\section*{Coulostatic relaxation of a copper film}

\textbf{Student:} I put charge on a copper film in a Cu$^{2+}$ solution and open the circuit. A capacitor discharges through a resistor. Why expect more than an exponential?

\textbf{Lecturer:} Because the reaction changes the ion concentration at the surface. Take one capacitance $C_d$ per area, one charge-transfer step with $n=2$, and one species diffusing in a planar, semi-infinite solution. Copper has fixed activity, migration is left out, and $C_d$ is constant. Anodic current density $j$ is positive. With $y=nF\eta/RT$, bulk concentration $C_O$ and surface change $\delta C_O$,
\begin{equation}
j=j_0\left[e^{\beta y}-\left(1+\frac{\delta C_O}{C_O}\right)e^{-(1-\beta)y}\right].
\end{equation}
To first order in $y$ and $\delta C_O$, with $R_{ct}=RT/(nFj_0)$,
\begin{equation}
\eta=R_{ct}\,j+\frac{RT}{nF}\frac{\delta C_O}{C_O}.
\end{equation}

\textbf{Student:} And $\delta C_O$ depends on the whole past current.

\textbf{Lecturer:} So use Laplace transforms, marked by hats. Diffusion from a uniform start gives $\delta\hat C_O=\hat j/(nF\sqrt{D_Os})$ at the surface. Charge balance is $C_d\,d\eta/dt=-j$, with $\eta(0)=\eta_0=\Delta q/C_d$ for injected charge $\Delta q$ per area. Hence
\begin{equation}
\hat\eta(s)=\frac{\Delta q}{sC_d+\dfrac{1}{R_{ct}+S/\sqrt s}},\qquad S=\frac{RT}{n^2F^2}\frac{1}{C_O\sqrt{D_O}}.
\end{equation}

\textbf{Student:} The general statement has two terms in $S$. You lost one.

\textbf{Lecturer:} Copper's fixed activity removes it. If the reduced form were dissolved, the anodic exponential would carry $1+\delta C_R/C_R$, with $\delta\hat C_R=-\hat j/(nF\sqrt{D_Rs})$. The same steps then give
\begin{equation}
S=\frac{RT}{n^2F^2}\left[\frac{1}{C_O\sqrt{D_O}}+\frac{1}{C_R\sqrt{D_R}}\right],
\end{equation}
and $\hat\eta(s)$ keeps its form.

\textbf{Student:} Can you invert it without a table of integrals?

\textbf{Lecturer:} Define $t_c=R_{ct}C_d$ and $\sqrt{t_d}=SC_d$. For the model, assume $t_d/t_c=9/2$, so that the denominator factors. With $a=3/(2\sqrt{t_d})$,
\begin{equation}
\frac{\hat\eta}{\eta_0}=\frac{2}{\sqrt s(\sqrt s+a)}-\frac{1}{\sqrt s(\sqrt s+2a)}.
\end{equation}
Since $1/[\sqrt s(\sqrt s+k)]$ is the transform of $e^{k^2t}\,\mathrm{erfc}(k\sqrt t)$,
\begin{equation}
\frac{\eta(t)}{\eta_0}=2e^{a^2t}\,\mathrm{erfc}(a\sqrt t)-e^{4a^2t}\,\mathrm{erfc}(2a\sqrt t).
\end{equation}

\textbf{Student:} Numbers, please.

\textbf{Lecturer:} Take 298 K and $\Delta q=$ 0.0002 C\,m$^{-2}$. Assume $C_d=$ 0.2 F\,m$^{-2}$, $C_O=$ 0.01 mol\,m$^{-3}$ and $D_O=$ 0.0005 mm$^2$\,s$^{-1}$. Then $\eta_0=$ 1.00 mV, below a tenth of $RT/(nF)$. The assumed ratio fixes $R_{ct}=$ 39.4 $\Omega$\,cm$^2$, $t_c=$ 0.787 ms and $t_d=$ 3.54 ms.

\textbf{Student:} Then diffusion has the longer time, so I can drop $R_{ct}$.

\textbf{Lecturer:} Test that against the two limits of the general transform:
\begin{equation}
\frac{\eta}{\eta_0}=
\begin{cases}
e^{-t/t_c}, & S\to0,\\[2pt]
e^{t/t_d}\,\mathrm{erfc}\sqrt{t/t_d}, & R_{ct}\to0.
\end{cases}
\end{equation}
At 1 ms the fractions of $\eta_0$ left are:

\begin{tabular}{ll}
full model & 0.673\\
kinetic limit & 0.281\\
diffusion limit & 0.600
\end{tabular}

\textbf{Student:} The full model keeps more than either limit.

\textbf{Lecturer:} Yes. At this time, dropping either $R_{ct}$ or $S$ makes the predicted relaxation too fast.

The plot below shows $\eta/\eta_0$ against time for the full model and both limits, with $t_c=$ 0.787 ms and $t_d=$ 3.54 ms held fixed. The full curve starts close to the kinetic limit, stays above both limits in between, and approaches the diffusion limit at long times. So $R_{ct}$ can be dropped only well after $t_d$, and the late decay is a slow tail, not an exponential.

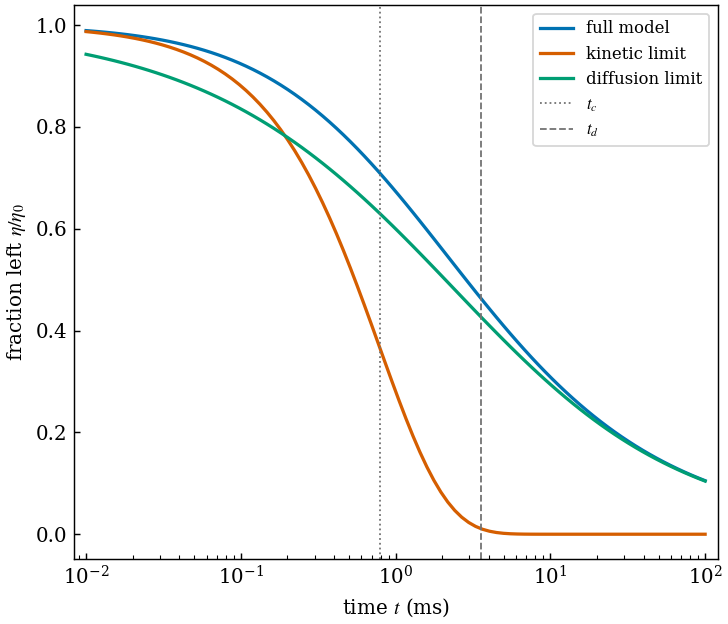

